# Nuclear-size correction of order $(Z\alpha)^6$ to the $nS$ and $nP_{1/2}$ levels

**Problem.** An electron is bound to a nucleus of charge number $Z$ and root-mean-square charge radius $r_C$. For the $nS$ and $nP_{1/2}$ levels, find the shift from the point-nucleus energy that is quadratic in the nuclear radius, up to a logarithm, through order $(Z\alpha)^6$. Express the radius inside the logarithm through the charge distribution. For the $1S$ level of Si$^{13+}$, compare the result with the eigenvalue of the Dirac equation for an extended nucleus.

## 1. Premises and conventions

We use units with $\hbar=c=1$. The electron mass is $m$, the fine-structure constant is $\alpha$, Euler's constant is $\gamma$, and $\psi=\Gamma'/\Gamma$ is the digamma function. A prime denotes the derivative of a function with respect to its argument. We abbreviate

$$a=Z\alpha,\qquad s=\sqrt{1-a^2},\qquad t=\frac{a}{1+s}. \tag{1}$$

From $a^2=(1-s)(1+s)$ it follows that

$$at=1-s,\qquad \frac at=1+s,\qquad a(1+t^2)=2t,\qquad \frac{1-t^2}{1+t^2}=s. \tag{2}$$

**Premise 1.** The electron obeys the Dirac equation in the electrostatic field of a rigid, infinitely heavy nucleus, without radiative corrections. We take $0<a<\sqrt3/2$, so that $1<2s<2$.

**Premise 2.** The nuclear charge density $\rho_N(r)$ is spherical, bounded, non-negative and normalised to one, and it vanishes for $r>R$. Its second moment is $r_C^2=4\pi\int_0^R r^4\rho_N\,dr$. The potential energy of the electron is $V=-a\,u(r)$, where by Poisson's equation

$$(ru)''=-4\pi r\rho_N,\qquad u=\frac1r\quad\text{for } r\ge R. \tag{3}$$

**Premise 3.** The nucleus is small, $mR\ll1$. We first keep the leading power of $mR$ at fixed $a$, fixed principal quantum number $n$ and fixed shape of the distribution. We then expand this leading term in $a$, taking $a^2\ll1$ and $a^2\lvert\ln(maR)\rvert\ll1$.

The Dirac spinor has the upper component $G(r)\Omega_\kappa/r$ and the lower component $iF(r)\Omega_{-\kappa}/r$, where the spherical spinors satisfy $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_\kappa=-\Omega_{-\kappa}$. The radial equations are

$$G'=-\frac{\kappa}{r}G+(E+m-V)F,\qquad F'=\frac{\kappa}{r}F-(E-m-V)G. \tag{4}$$

The energy $E$ includes the rest mass. The $nS$ states have $\kappa=-1$ and the $nP_{1/2}$ states have $\kappa=+1$. The point-nucleus solution is $(G_0,F_0)$, with energy $E_0$ and normalisation $\int_0^\infty(G_0^2+F_0^2)\,dr=1$. The level shift is $\Delta E=E-E_0$.

## 2. Two properties of the potential

Put $\chi=1-ru$. By (3), $\chi''=4\pi r\rho_N\ge0$ and $\chi(R)=\chi'(R)=0$. A convex function lies above its tangent, and the tangent at $R$ is the zero line. Hence $\chi\ge0$. The potential of a non-negative density is positive, so

$$0<u(r)\le\frac1r. \tag{5}$$

Next we integrate $r\chi$ twice by parts. The boundary terms vanish at $R$ because $\chi=\chi'=0$ there, and at the origin because of the powers of $r$. This gives

$$w\equiv\int_0^R r^2\left(\frac1r-u\right)dr=\int_0^R r\chi\,dr=\frac16\int_0^R r^3\chi''\,dr=\frac{r_C^2}{6}. \tag{6}$$

## 3. The shift as a boundary term

For $r\ge R$ both $(G,F)$ and $(G_0,F_0)$ solve (4) with $V=-a/r$, at the energies $E$ and $E_0$ respectively. Define

$$W=G_0F-F_0G.$$

When $W$ is differentiated and (4) is inserted, the terms containing $\kappa$, $m$ and $V$ cancel in pairs, and there remains

$$W'=-\Delta E\,(G_0G+F_0F).$$

Both solutions decay at infinity, so $W(\infty)=0$. Integration from $R$ to infinity gives

$$\Delta E\int_R^\infty(G_0G+F_0F)\,dr=W(R). \tag{7}$$

The shift is thus fixed by an overlap integral and by the two solutions at the edge of the nucleus.

The two values of $\kappa$ can be treated together. If $(G,F)$ solves (4) with $\kappa=+1$, direct substitution shows that

$$(\tilde G,\tilde F)=(F,-G) \tag{8}$$

solves (4) with $\kappa=-1$ and with $m$ replaced by $-m$. The map (8) leaves $W$, the overlap in (7) and the density $G^2+F^2$ unchanged. Section 4 is written for $\kappa=-1$. Its leading terms do not contain $m$, so it holds for $\kappa=+1$ when $(G,F)$ is read as $(\tilde G,\tilde F)$.

## 4. The leading power of the nuclear radius

### Inside the nucleus

In the variable $x=r/R$, the function $Ru(Rx)$ depends on the shape of the distribution and not on its size. The energy and the mass enter the scaled equations through the parameters $(E\pm m)R$. The regular solution depends smoothly on these parameters, so dropping them changes it by $O(mR)$. The equations then become

$$G'=\frac Gr+auF,\qquad F'=-\frac Fr-auG. \tag{9}$$

For the ratio $y=F/G$ we have $y'=F'/G-yG'/G$, which gives the Riccati equation

$$(r^2y)'=-a\,r^2u\,(1+y^2),\qquad y(0)=0. \tag{10}$$

The initial value selects the regular solution, for which $G\propto r$ and $F\propto r^2$ near the origin.

The right side of (10) is negative, so $y<0$ for $r>0$. By the third identity in (2), the constant $-t$ solves the differential equation when $u$ is replaced by $1/r$. Because $u\le1/r$ and $y$ starts above $-t$, the comparison theorem for first-order equations keeps it above. Therefore

$$-t<y(R)<0. \tag{11}$$

### Outside the nucleus

With $u=1/r$, equations (9) have the two power solutions

$$(G,F)=r^{s}\,(1,-t)\qquad\text{and}\qquad (G,F)=r^{-s}\,(-t,1),$$

as the first two identities in (2) confirm. The exponents differ by $2s$, which is not an integer by Premise 1. The Coulomb equations with $E$ and $m$ restored therefore have two Frobenius series with these leading terms and without logarithms. The solution that decays at infinity is a combination of them:

$$(G,F)=A(E)\,r^{s}\big[(1,-t)+O(mr)\big]+B(E)\,r^{-s}\big[(-t,1)+O(mr)\big]. \tag{12}$$

We choose its overall factor so that it depends smoothly on $E$ and equals $(G_0,F_0)$ at $E=E_0$. Since $2s>1$, the power $r^{-s}$ is not square integrable at the origin. The point-nucleus levels are therefore the zeros of $B$, and we write $B(E_0)=0$, $A(E_0)=A_0$. Near the origin the point-nucleus density is

$$G_0^2+F_0^2\simeq D\,r^{2s},\qquad D=A_0^2(1+t^2). \tag{13}$$

### Matching

The ratio $F/G$ is continuous at $R$. With $\beta=B/(AR^{2s})$, equation (12) gives

$$y(R)=\frac{-t+\beta}{1-t\beta}+O(mR).$$

Solving for $\beta$, we find

$$\frac BA=b\,R^{2s}\,[1+O(mR)],\qquad b=\frac{y(R)+t}{1+t\,y(R)}. \tag{14}$$

By (11) and $t<1$, the number $b$ is finite and positive. It depends on $a$ and on the shape of the distribution, and it is the same for all $n$ and for both values of $\kappa$. As $R\to0$, the ratio $B/A$ tends to zero and $E$ tends to $E_0$.

We now insert (12) into $W$. The leading terms proportional to $A$ cancel, because they are parallel to $(G_0,F_0)$. The term proportional to $B$ leaves

$$W(R)=A_0B\,(1-t^2)\,[1+O(mR)]=A_0A\,(1-t^2)\,b\,R^{2s}\,[1+O(mR)].$$

Near the origin the integrand of the overlap in (7) consists of terms proportional to $Ar^{2s}$ and to $Br^0$, both integrable. The overlap therefore equals $1+O(\Delta E/m)+O\big((mR)^{2s+1}\big)$, and likewise $A=A_0[1+O(\Delta E/m)]$. Equation (7) then shows that $\Delta E/m$ is of order $(mR)^{2s}$. Because $2s>1$, these corrections are contained in the remainder $O(mR)$.

Finally, (13) and the last identity in (2) give $A_0^2(1-t^2)=sD$. Hence

$$\boxed{\Delta E=s\,D\,b\,R^{2s}\,[1+O(mR)].} \tag{15}$$

The shift is positive. It is the product of an atomic factor $sD$ and a nuclear factor $bR^{2s}$, which we compute in turn.

## 5. The atomic factor

For $V=-a/r$ and $0<E<m$, define

$$\varepsilon=\frac Em,\quad \lambda=\sqrt{m^2-E^2},\quad z=2\lambda r,\quad \mu=\frac{am}{\lambda},\quad \nu=\frac{aE}{\lambda},\quad q=s-\nu.$$

These quantities obey $\mu^2-\nu^2=a^2$ and $\varepsilon=\nu/\mu$. Substitute

$$\begin{aligned}G&=C\sqrt{1+\varepsilon}\;z^se^{-z/2}\,(Q_1+Q_2),\\ F&=-C\sqrt{1-\varepsilon}\;z^se^{-z/2}\,(Q_1-Q_2)\end{aligned} \tag{16}$$

into (4), with a constant $C$. The sum and the difference of the two resulting equations are

$$\begin{aligned}zQ_1'+qQ_1&=(\mu-\kappa)Q_2,\\ zQ_2'+(s+\nu-z)Q_2&=-(\mu+\kappa)Q_1.\end{aligned} \tag{17}$$

Elimination of $Q_2$ gives Kummer's equation $zQ_1''+(2s+1-z)Q_1'-qQ_1=0$. Its solution regular at the origin is the confluent hypergeometric function $M(q,2s+1,z)$. The contiguous relation $zM'(q)+qM(q)=qM(q+1)$, in which the other arguments are suppressed, then yields

$$Q_1=(\mu-\kappa)\,M(q,2s+1,z),\qquad Q_2=q\,M(q+1,2s+1,z). \tag{18}$$

A bound state requires the series to terminate, which happens for $q=-k$ with $k=n-1$. We denote the corresponding value of $\mu$ by $N$. Then

$$N^2=k^2+2ks+1,\qquad \varepsilon_0=\frac{E_0}{m}=\frac{k+s}{N},\qquad \lambda_0=\frac{ma}{N}. \tag{19}$$

For $\kappa=+1$ and $k=0$ both functions in (18) vanish, so the $P_{1/2}$ series begins at $n=2$. Equations (16), (18) and (19) are the Darwin–Gordon bound states of the Dirac–Coulomb problem, whose known normalisation constant is

$$C^2=\frac{2\lambda_0\,\Gamma(2s+k+1)}{4N(N-\kappa)\,k!\,\Gamma(2s+1)^2}. \tag{20}$$

At $z=0$ we have $Q_1=N-\kappa$ and $Q_2=-k$. The coefficient defined in (13) is therefore $D=C^2(2\lambda_0)^{2s}\,T$, with

$$\begin{aligned}T&=(1+\varepsilon_0)(N-\kappa-k)^2+(1-\varepsilon_0)(N-\kappa+k)^2\\&=2\left[(N-\kappa)^2+k^2-2\varepsilon_0k(N-\kappa)\right].\end{aligned}$$

By (19) and $\kappa^2=1$, we have $k(k+2s)=N^2-1=(N-\kappa)(N+\kappa)$ and $N(k+s)=\varepsilon_0N^2$. These relations allow the factor $N-\kappa$ to be taken out:

$$\begin{aligned}T&=\frac{2(N-\kappa)}{k+2s}\left[(N-\kappa)(k+2s)+k(N+\kappa)-2\varepsilon_0(N^2-1)\right]\\&=\frac{2(N-\kappa)}{k+2s}\left[2\varepsilon_0N^2-2\kappa s-2\varepsilon_0(N^2-1)\right]\\&=\frac{4(N-\kappa)(\varepsilon_0-\kappa s)}{k+2s}.\end{aligned}$$

With (20) and $\Gamma(2s+k+1)=(k+2s)\,\Gamma(2s+k)$, the result is

$$D=\left(\frac{2ma}{N}\right)^{2s+1}\frac{\Gamma(2s+n-1)\,(\varepsilon_0-\kappa s)}{N\,(n-1)!\;\Gamma(2s+1)^2}. \tag{21}$$

## 6. The nuclear factor

Equation (10) is unchanged when $a$ and $y$ both change sign, so $y$ is odd in $a$. We write

$$y=-a\,y_1-a^3y_3+O(a^5).$$

Comparing equal powers of $a$ in (10) and integrating from the origin gives

$$y_1(r)=\frac1{r^2}\int_0^r\xi^2u(\xi)\,d\xi,\qquad y_3(r)=\frac1{r^2}\int_0^r\xi^2u(\xi)\,y_1(\xi)^2\,d\xi. \tag{22}$$

By (6), the first of these functions takes the value

$$y_1(R)=\frac12-\frac{w}{R^2}. \tag{23}$$

The expansion of (1) is $t=a/2+a^3/8+O(a^5)$. The numerator and the denominator of $b$ in (14) are therefore

$$y(R)+t=\frac{aw}{R^2}+a^3\left[\frac18-y_3(R)\right]+O(a^5),$$

$$1+t\,y(R)=1-\frac{a^2}{2}\,y_1(R)+O(a^4).$$

We divide, write $R^2/8=\int_0^R(r/4)\,dr$, and use $w=r_C^2/6$. This gives

$$bR^2=\frac{a\,r_C^2}{6}\left[1+a^2J+O(a^4)\right], \tag{24}$$

where

$$J=\frac{6}{r_C^2}\int_0^R\left(\frac r4-r^2u\,y_1^2\right)dr+\frac12\,y_1(R). \tag{25}$$

Premise 2 allows any $R$ that encloses the whole charge, so we need to know how $J$ changes when $R$ is increased for a given nucleus. Outside the charge, $u=1/r$ and $y_1=1/2-w/r^2$. The integrand of (25) is then $w/r-w^2/r^3$, and

$$\frac{dJ}{dR}=\frac1w\left(\frac wR-\frac{w^2}{R^3}\right)+\frac{w}{R^3}=\frac1R.$$

It follows that $\ln R-J$ does not depend on the choice of $R$. The length

$$r_*=R\,\exp\!\left(\frac34-J\right) \tag{26}$$

is therefore a property of the charge distribution. The constant $3/4$ is a convention that fixes the form of the final result. Under a dilation of the nucleus, $r_*$ and $r_C$ scale alike, so their ratio depends on the shape and not on the size.

## 7. The $nS$ levels

Set $\kappa=-1$ in (21) and insert it into (15). The leading power of the radius can be arranged as

$$\Delta E=(2ma)^3\,(bR^2)\;\frac{s}{N^4}\left(\frac{2maR}{N}\right)^{2s-2}\frac{\Gamma(2s+n-1)\,(\varepsilon_0+s)}{(n-1)!\;\Gamma(2s+1)^2}. \tag{27}$$

From (1) and (19), with remainders of order $a^4$,

$$s=1-\frac{a^2}{2},\qquad N=n\left[1-\frac{(n-1)a^2}{2n^2}\right],\qquad \varepsilon_0=1-\frac{a^2}{2n^2}. \tag{28}$$

The gamma functions are expanded with $\Gamma(p-a^2)=\Gamma(p)[1-a^2\psi(p)+O(a^4)]$. We also use $\psi(n+1)=\psi(n)+1/n$ and $\psi(3)=3/2-\gamma$. Each factor of (27) then has the form (leading value) $\times\,[1+a^2\times(\text{coefficient})]$, with the following entries.

| Factor | Leading value | Coefficient of $a^2$ |
|---|---|---|
| $bR^2$ | $a\,r_C^2/6$ | $J$ |
| $s$ | $1$ | $-1/2$ |
| $N^{-4}$ | $n^{-4}$ | $2/n-2/n^2$ |
| $(2maR/N)^{2s-2}$ | $1$ | $-\ln(2maR/n)$ |
| $\Gamma(2s+n-1)/(n-1)!$ | $n$ | $-\psi(n)-1/n$ |
| $\varepsilon_0+s$ | $2$ | $-1/4-1/(4n^2)$ |
| $\Gamma(2s+1)^{-2}$ | $1/4$ | $3-2\gamma$ |

The expansion of the fourth factor is the step that uses the condition on $a^2\lvert\ln(maR)\rvert$ in Premise 3.

The product of the leading values and $(2ma)^3$ is the fourth-order shift

$$\Delta E^{(4)}(nS)=8m^3a^3\cdot\frac{a\,r_C^2}{6}\cdot\frac{1}{2n^3}=\frac23\,\frac{(Z\alpha)^4m^3r_C^2}{n^3}. \tag{29}$$

The relative correction of order $a^2$ is the sum of the last column,

$$J-\ln\frac{2maR}{n}-\psi(n)-2\gamma+\frac1n-\frac{9}{4n^2}+\frac94.$$

By (26), $J=\ln(R/r_*)+3/4$. The matching radius cancels between $J$ and the logarithm, and the constants add to $9/4+3/4=3$. Multiplication by $a^2\Delta E^{(4)}$ gives

$$\boxed{\begin{aligned}\Delta E^{(6)}(nS)=-\frac23\,\frac{(Z\alpha)^6m^3r_C^2}{n^3}\Big[&\ln(m\,r_*Z\alpha)+\psi(n)+2\gamma-\ln\frac n2\\&-\frac1n+\frac{9}{4n^2}-3\Big].\end{aligned}} \tag{30}$$

The radius $r_*$ is given by (22), (25) and (26). The logarithm arises from the expansion of the power $R^{2s}$, that is, from the behaviour $r^{2s}$ of the point-nucleus density in (13).

For the ground state, $\psi(1)=-\gamma$, and (30) becomes

$$\Delta E^{(6)}(1S)=-(Z\alpha)^2\,L\,\Delta E^{(4)}(1S),\qquad L=\ln(2m\,r_*Z\alpha)+\gamma-\frac74. \tag{31}$$

The radius $r_*$ enters the bracket of (30) in the same way for every $n$. It therefore cancels in the weighted difference, as does the whole fourth-order term:

$$n^3\Delta E(nS)-\Delta E(1S)=\frac23(Z\alpha)^6m^3r_C^2\left[\ln n-\psi(n)-\gamma+\frac{(n-1)(5n+9)}{4n^2}\right]$$

to the order considered.

## 8. The $nP_{1/2}$ levels

The nuclear factor in (15) is the same for $\kappa=+1$ as for $\kappa=-1$. By (19), so are $N$ and $\varepsilon_0$ at given $n$. The two shifts thus differ through the factor $\varepsilon_0-\kappa s$ in (21). For the leading power of the radius, (28) gives

$$\frac{\Delta E(nP_{1/2})}{\Delta E(nS)}=\frac{\varepsilon_0-s}{\varepsilon_0+s}=\frac{a^2}{4}\left(1-\frac1{n^2}\right)+O(a^4).$$

The ratio begins at order $a^2$, so the $nP_{1/2}$ shift has no term of order $(Z\alpha)^4$. Its sixth-order term is the product of this ratio and (29):

$$\boxed{\Delta E^{(6)}(nP_{1/2})=\frac16\,(Z\alpha)^6m^3r_C^2\,\frac{n^2-1}{n^5}.} \tag{32}$$

At this order the shift contains no logarithm, and the charge distribution enters through $r_C^2$. Equations (30) and (32) hold under Premises 1 to 3. Terms with higher powers of $mR$ belong to the remainder of (15).

## 9. Numerical illustration: the $1S$ level of Si$^{13+}$

The ion has one electron and $Z=$ 14. As a model of its nucleus we take a uniformly charged sphere with an assumed root-mean-square radius $r_C=$ 3 fm. All energies below are those of this model.

### The radius in the logarithm

For a uniform sphere of radius $R$, with $x=r/R\le1$, equations (3) and (22) give

$$r_C^2=\frac35R^2,\qquad u=\frac{3-x^2}{2R},\qquad y_1=\frac{x(5-x^2)}{10}.$$

The value $y_1(R)=2/5$ agrees with (23), since $w=R^2/10$. The integral needed in (25) is

$$\begin{aligned}K&=\frac1{R^2}\int_0^Rr^2u\,y_1^2\,dr=\frac1{200}\int_0^1x^4(3-x^2)(5-x^2)^2\,dx\\&=\frac1{200}\left(15-\frac{55}{7}+\frac{13}{9}-\frac1{11}\right).\end{aligned}$$

Therefore

$$J=10\left(\frac18-K\right)+\frac15,\qquad \ln\frac{r_*}{R}=10K-\frac7{10}.$$

Numerically, $K=$ 0.042482, $J=$ 1.0252 and $r_*/r_C=$ 0.98043.

### The expansion in $Z\alpha$

The parameters are $a=$ 0.10216, $R=$ 3.873 fm, $r_*=$ 2.941 fm and $mR=$ 0.01003. The logarithmic expansion parameter of Premise 3 is $a^2\lvert\ln(maR)\rvert=$ 0.072.

Equation (29) gives $\Delta E^{(4)}=$ 2.2398 meV. In (31), $L=$ −7.638, so that $\Delta E^{(6)}=$ 0.1786 meV. The sixth-order term raises the shift by 7.97 %.

### The Dirac equation for the extended nucleus

For the comparison we solve (4) with $\kappa=-1$, expanding neither in $a$ nor in $mR$. Inside the sphere, with $p_\pm=(E\pm m)R+3a/2$, the equations read

$$\frac{dG}{dx}=\frac Gx+\left(p_+-\frac a2x^2\right)F,\qquad \frac{dF}{dx}=-\frac Fx-\left(p_--\frac a2x^2\right)G.$$

The regular solution is $G=\sum_{j\ge0}g_jx^{2j+1}$, $F=\sum_{j\ge0}f_jx^{2j+2}$. We set $g_0=1$ and take coefficients with negative index to be zero. Comparing powers of $x$ gives

$$(2j+3)f_j=-p_-g_j+\frac a2\,g_{j-1},\qquad 2j\,g_j=p_+f_{j-1}-\frac a2\,f_{j-2}. \tag{33}$$

Outside the sphere, the solution of Kummer's equation that makes (16) decay at infinity is Tricomi's function $U(q,2s+1,z)$. It obeys $zU'(q)+qU(q)=q(q-2s)\,U(q+1)$, and $q(q-2s)=\nu^2-s^2=\mu^2-1$. The first equation of (17), with $\kappa=-1$, then gives

$$Q_1=U(q,2s+1,z),\qquad Q_2=(\mu-1)\,U(q+1,2s+1,z).$$

Since $\sqrt{(1-\varepsilon)/(1+\varepsilon)}=a/(\mu+\nu)$, continuity of $F/G$ at the surface is the condition

$$\frac{\sum_jf_j}{\sum_jg_j}=-\frac{a}{\mu+\nu}\;\frac{Q_1-Q_2}{Q_1+Q_2}\qquad\text{at } z=2\lambda R. \tag{34}$$

The root $E$ of (34) next to $E_0=ms$ defines the Dirac shift $\Delta E_{\rm D}=E-ms$.

The same series also evaluates (15) without an expansion in $a$. With $p_+=p_-=3a/2$, the recursion (33) solves (9), and its ratio $\sum_jf_j/\sum_jg_j$ is the value $y(R)$ required in (14). This gives $b=$ 0.010327. For $n=1$ we have $N=1$ and $\varepsilon_0=s$, so (15) and (21) yield the leading power

$$\Delta E_{\rm lead}=\frac{2ma\,s\,b\,(2maR)^{2s}}{\Gamma(2s+1)}. \tag{35}$$

### Comparison

| Calculation | $1S$ shift (meV) | Deviation from $\Delta E_{\rm D}$ (%) |
|---|---|---|
| $\Delta E^{(4)}$, equation (29) | 2.2398 | -7.56 |
| $\Delta E^{(4)}+\Delta E^{(6)}$, equations (29) and (31) | 2.4184 | -0.19 |
| $\Delta E_{\rm lead}$, equation (35) | 2.4261 | 0.13 |
| $\Delta E_{\rm D}$, equation (34) | 2.4229 | 0 |

Including the sixth-order term reduces the deviation from the Dirac eigenvalue by more than a factor of ten. The remaining difference, $\Delta E_{\rm D}-\Delta E^{(4)}-\Delta E^{(6)}=$ 0.0046 meV, is the sum of two parts of opposite sign, one for each expansion in Premise 3.

The first part is $\Delta E_{\rm lead}-\Delta E^{(4)}-\Delta E^{(6)}=$ 0.0077 meV. It consists of the terms of order $(Z\alpha)^8$ and higher in the leading power of the radius.

The second part is $\Delta E_{\rm D}-\Delta E_{\rm lead}=$ −0.0032 meV, the remainder of (15). Its relative size $\Delta E_{\rm D}/\Delta E_{\rm lead}-1$ is −0.00131, and it becomes −1.31 × 10⁻⁴ when (34) and (35) are evaluated for a sphere ten times smaller. It thus falls to about a tenth, in agreement with the remainder $O(mR)$ in (15).

The $1S$ shift in units of $\Delta E^{(4)}$ is plotted against $Z$ for a uniform sphere with the radius held at $r_C=$ 3 fm, and the point marks the Dirac shift of Si$^{13+}$. For light nuclei, $\Delta E^{(4)}+\Delta E^{(6)}$ follows the leading power (35) closely and accounts for nearly all of the excess over the fourth-order term. As $Z$ increases, it falls progressively below (35), because the terms of order $(Z\alpha)^8$ and higher gain weight.

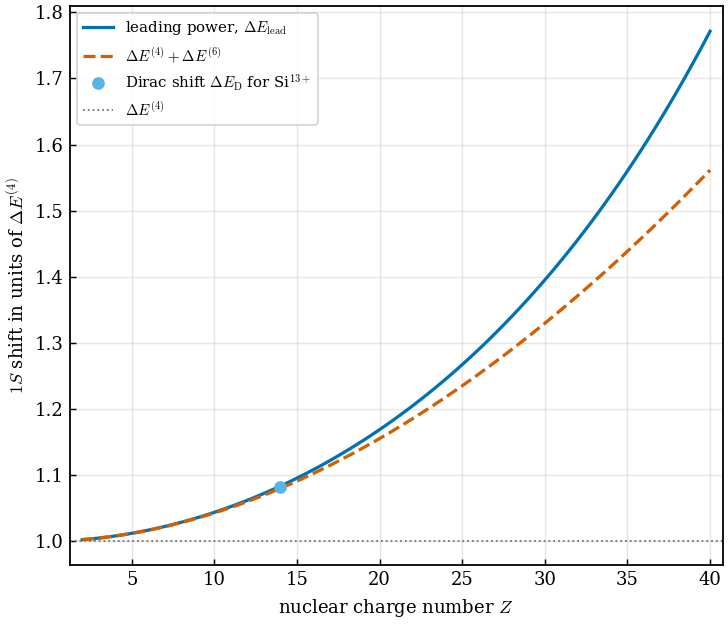

